# Appendix: Uptake in a semi-infinite pore, from linear to diffusion-limited growth

A precursor pulse enters a cylindrical pore of diameter $d$ that occupies $x\ge 0$, with its mouth at $x=0$. The following premises and conventions hold throughout.

- Gas molecules collide with the wall and not with each other. They leave the wall with a cosine distribution of directions and with thermal speeds at temperature $T$, independent of direction.
- The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}$. A gas of number density $n$ strikes a unit area of wall at the rate $n\bar v/4$.
- The density at the mouth is held at $n_0$ from $t=0$ on. The corresponding wall flux is $F=n_0\bar v/4$.
- Adsorption is irreversible and follows Langmuir kinetics: a molecule that strikes a wall of coverage $\theta$ sticks with probability $b(1-\theta)$. Full coverage, $\theta=1$, corresponds to $K$ adsorbed molecules per unit area.
- The wall is bare at $t=0$, the diameter stays constant, and reaction products do not affect the transport.
- Transport along the pore is described by diffusion, with adsorption as a sink.

The *saturated-equivalent depth* is

$$L(t)=\int_0^\infty\theta(x,t)\,dx .$$

A fully covered wall of length $L$ holds the same number of molecules, $\pi dKL$, as the actual coverage profile.

## Problem 1. The diffusivity of the pore

Find the diffusivity $D$ along the pore for molecules that are re-emitted at each wall collision.

**Solution.** Let $\alpha$ be the angle between the direction of flight and the pore axis, and let $\varphi$ be the angle between the projection of the flight on the cross-section and the inward normal. The component along the normal is $\sin\alpha\cos\varphi$, so the cosine law gives the probability

$$dP=\frac{1}{\pi}\sin\alpha\cos\varphi\;\sin\alpha\,d\alpha\,d\varphi,\qquad 0<\alpha<\pi,\quad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.$$

The projected flight is a chord of length $d\cos\varphi$ of the circular cross-section. The flight itself therefore has length $\lambda=d\cos\varphi/\sin\alpha$ and axial displacement $\Delta x=\lambda\cos\alpha$. The averages are

$$\langle\lambda\rangle=\frac d\pi\int_0^\pi\sin\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=d,$$

$$\langle\Delta x^2\rangle=\frac{d^2}{\pi}\int_0^\pi\cos^2\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi=\frac{2d^2}{3}.$$

Speeds of molecules leaving the wall are distributed as $v^3e^{-mv^2/(2k_BT)}$, which gives $\langle 1/v\rangle=1/\bar v$. Since speed and direction are independent, the mean time of flight is $\langle\tau\rangle=d/\bar v$.

Successive axial displacements are independent and have zero mean. Their variance grows at the rate $\langle\Delta x^2\rangle/\langle\tau\rangle=2D$, so

$$D=\frac{d\,\bar v}{3}.$$

## Problem 2. Balance equations and natural scales

Write the balances for gas and wall, and find the length and the dose that remove all parameters from the quasi-steady problem.

**Solution.** A slice of the pore has cross-section $\pi d^2/4$ and perimeter $\pi d$. The balance of gas molecules per unit length is

$$\frac{\pi d^2}{4}\frac{\partial n}{\partial t}=\frac{\pi d^2}{4}D\frac{\partial^2 n}{\partial x^2}-\pi d\,b\,\frac{n\bar v}{4}(1-\theta),$$

and the balance of adsorbed molecules per unit area is

$$K\frac{\partial\theta}{\partial t}=b\,\frac{n\bar v}{4}(1-\theta).$$

Define

$$u=\frac{n}{n_0},\qquad z=\frac{x}{\ell},\qquad s=\frac{bFt}{K},\qquad \ell=\frac{d}{\sqrt{3b}} .$$

Division of the gas balance by $\pi d\,bF$ gives, with $D=d\bar v/3$,

$$\varepsilon\,u_s=u_{zz}-u(1-\theta),\qquad \varepsilon=\frac{n_0d}{4K},$$

where subscripts denote partial derivatives. The number $\varepsilon$ is the ratio of gas molecules in a pore slice at density $n_0$ to the molecules that saturate its wall. The quasi-steady premise sets $\varepsilon=0$, which leaves

$$u_{zz}=u(1-\theta),\qquad \theta_s=u(1-\theta),$$

with $u(0,s)=1$, $\theta(z,0)=0$, and $u$ and $u_z$ vanishing as $z\to\infty$, uniformly over any finite range of dose. No parameter remains, so $L/\ell$ is a function of $s$ alone.

## Problem 3. The uptake law

Find $L/\ell$ as a function of $s$.

**Solution.** Introduce the local accumulated exposure

$$w(z,s)=\int_0^s u(z,s')\,ds' .$$

The wall equation, with a bare wall at the start, integrates to $1-\theta=e^{-w}$. Because $u=w_s$, the gas equation becomes

$$u_{zz}=w_s\,e^{-w}=\frac{\partial}{\partial s}\left(1-e^{-w}\right).$$

Both $w_{zz}$ and $1-e^{-w}$ vanish at $s=0$. Integration over the dose therefore gives an equation in $z$ alone:

$$w_{zz}=1-e^{-w}.$$

At the mouth $u=1$, hence $w(0,s)=s$. Deep in the pore $w$ and $w_z$ vanish. Multiplication by $w_z$ and integration from infinite depth yield

$$\tfrac12 w_z^2=w-1+e^{-w}.$$

Since $w_{zz}\ge0$ and $w_z\to0$ at large depth, $w_z$ is nowhere positive. Thus

$$w_z=-G(w),\qquad G(w)=\sqrt{2\left(w-1+e^{-w}\right)} .$$

The coverage equals $w_{zz}$, so its integral follows from the slope at the mouth:

$$\frac L\ell=\int_0^\infty\theta\,dz=\int_0^\infty w_{zz}\,dz=-w_z(0,s)=G(s).$$

The uptake law is therefore

$$\boxed{\,L=\ell\sqrt{2\left(s-1+e^{-s}\right)},\qquad s=\frac{bFt}{K},\qquad \ell=\frac{d}{\sqrt{3b}}\,}$$

## Problem 4. Profiles and the flux through the mouth

Find the coverage and gas profiles. Confirm that they satisfy the balances and that the flux through the mouth accounts for the uptake.

**Solution.** Separation of $w_z=-G(w)$ gives the depth at which the accumulated exposure has the value $w$:

$$z=\int_w^s\frac{dv}{G(v)},\qquad \theta=1-e^{-w}.$$

Near $v=0$, $G(v)$ approaches $v$. The integral then diverges logarithmically as $w\to0$, so the profile extends over the whole semi-infinite pore.

Differentiation with respect to $s$ at fixed $z$ gives $0=1/G(s)-w_s/G(w)$. The gas profile is therefore

$$u=w_s=\frac{G(w)}{G(s)} .$$

It equals 1 at the mouth and vanishes at infinite depth. With $GG'=1-e^{-w}$ and $w_z=-G$, its derivatives are

$$u_z=-\frac{1-e^{-w}}{G(s)},\qquad u_{zz}=\frac{e^{-w}G(w)}{G(s)}=u(1-\theta).$$

The gas balance is satisfied. The wall balance is satisfied as well, because $\theta_s=e^{-w}w_s=u(1-\theta)$. For $s\to0$ the depth integral reduces to $z=\ln(s/w)$, and the gas profile starts as $u=e^{-z}$.

The scaled flux into the pore is

$$-u_z(0,s)=\frac{1-e^{-s}}{G(s)}=\frac{dG}{ds}.$$

This is the rate at which $L/\ell$ grows with dose, so every molecule that enters is found on the wall.

## Problem 5. The two limits and the crossover

Obtain the laws for small and large dose. Then find the dose at which the smaller of the two limiting laws overestimates the depth most strongly.

**Solution.** For small $s$, expansion of the exponential gives

$$\frac L\ell=s-\frac{s^2}{6}+\dots$$

A direct perturbation calculation gives the same terms. To first order the coverage is $\theta=se^{-z}$, and the gas equation then has the solution

$$u=e^{-z}+\frac s3\left(e^{-z}-e^{-2z}\right).$$

Its flux at the mouth is $1-s/3$, whose integral over the dose is $s-s^2/6$.

For large $s$, the identity

$$\frac{L^2}{2s\,\ell^2}=1-\frac{1-e^{-s}}{s}$$

has the limit 1. The leading laws, written in the original variables, are

$$L\to\ell s=\sqrt{\frac b3}\,\frac{dFt}{K}\quad(s\to0),\qquad L\to\ell\sqrt{2s}=d\sqrt{\frac{2Ft}{3K}}\quad(s\to\infty).$$

The first law is linear in time and proportional to $\sqrt b$. Reaction controls it together with diffusion, which sets the depth $\ell$ that the gas reaches. In the second law $b$ cancels, and growth is diffusion-limited.

To compare the full law with its limits, write

$$\frac{L^2}{\ell^2s^2}=2\int_0^1(1-v)e^{-sv}\,dv,\qquad \frac{L^2}{2s\,\ell^2}=1-\int_0^1e^{-sv}\,dv .$$

The first expression falls from 1 as $s$ grows, and the second rises towards 1. Both limiting laws are therefore upper bounds on $L$ for $s>0$.

The linear law is the smaller bound for $s<2$, and the square-root law is the smaller bound for $s>2$. The ratio of $L$ to the smaller bound falls up to $s=2$ and rises beyond it. Its minimum is

$$\sqrt{\frac{1+e^{-2}}{2}},$$

which equals 0.753. At this crossover the depth lies 24.7 percent below the value that both limiting laws give.

The scaled dose $s$ is the horizontal coordinate of the figure, which shows $L/\ell$ from the full uptake law and from its two limits on logarithmic axes; no other parameter enters. The full curve follows the linear law at small dose, passes below the crossing of the limits at $s=2$, and approaches the square-root law at large dose.

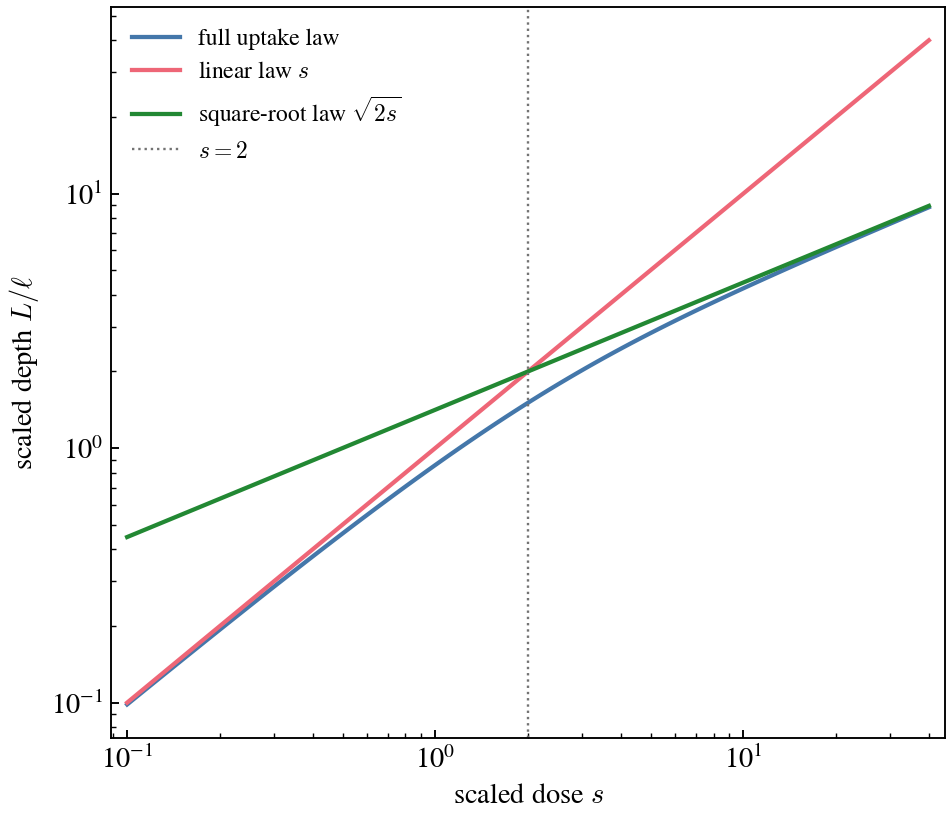

## Problem 6. The dose for a required depth

Invert the uptake law for a required saturated-equivalent depth $L$.

**Solution.** Let $q=L^2/(2\ell^2)$. The law becomes $s-1-q=-e^{-s}$. Multiplication by $e^{s-1-q}$ gives

$$(s-1-q)\,e^{\,s-1-q}=-e^{-1-q}.$$

This is the defining equation of the Lambert function. For $s>0$ the quantity $s-1-q=-e^{-s}$ lies above $-1$, which selects the principal branch $W_0$:

$$s=1+q+W_0\!\left(-e^{-1-q}\right),\qquad t=\frac{Ks}{bF}.$$

The square-root law alone would give $s=q$. The additional dose, $1+W_0(-e^{-1-q})=1-e^{-s}$, lies between 0 and 1 and equals the coverage at the mouth.

## Problem 7. Hafnium chloride in narrow holes

Hafnium tetrachloride, HfCl$_4$, of molecular mass 320.3 amu enters holes of diameter 80 nm. The initial sticking probability is set to $b=$ 0.1, the temperature to 600 K and the precursor pressure at the mouth to 10 Pa. The saturation density is an assumed model parameter, $K=$ 2.5 nm$^{-2}$. The holes are treated as semi-infinite.

Find the saturated-equivalent depth after exposures of 0.1, 1 and 10 ms. For the longest exposure, find also where the coverage is one half and where it is 1 percent. Finally, find the exposure that gives a saturated-equivalent depth of 400 nm.

**Solution.** The ideal-gas law $n_0=p/(k_BT)$ turns the wall flux into

$$F=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}},$$

which is 6.01 × 10⁴ nm$^{-2}$ s$^{-1}$. The scaled dose grows at the rate $bF/K=$ 2.40 ms$^{-1}$, and the length scale is $\ell=d/\sqrt{3b}=$ 146 nm. The coefficient that the quasi-steady premise sets to zero has the value $\varepsilon=$ 9.66 × 10⁻⁶.

The uptake law and its two limits give the following depths for the model.

| $t$ (ms) | $s$ | $L$ (nm) | $\ell s$ (nm) | $\ell\sqrt{2s}$ (nm) |
|---|---|---|---|---|
| 0.1 | 0.240 | 33.8 | 35.1 | 101 |
| 1 | 2.40 | 253 | 351 | 320 |
| 10 | 24.0 | 992 | 3510 | 1010 |

At the shortest exposure the linear law exceeds the full result by 4.0 percent. At the longest exposure the square-root law exceeds it by 2.1 percent. The three exposures thus span the passage from linear to diffusion-limited uptake.

Half coverage corresponds to $w=\ln2$. The profile of Problem 4 places it at

$$x_{1/2}=\ell\int_{\ln2}^{s}\frac{dv}{G(v)},$$

which is 968 nm for the longest exposure. This position lies 23 nm closer to the mouth than the saturated-equivalent depth. A coverage of 1 percent corresponds to $w=-\ln(1-1/100)$, and the same integral with this lower limit places it at 1600 nm.

For the required depth of 400 nm, $q=$ 3.75 and the inverse law gives $s=$ 4.74. The exposure is

$$t=\frac{Ks}{bF},$$

or 1.97 ms. The square-root law alone would give 1.56 ms, which is too short by a scaled dose of 0.991. These times scale with the assumed $K$, because $t$ is proportional to $K$ at fixed $s$. The depth scale $\ell$ depends on $d$ and $b$ alone.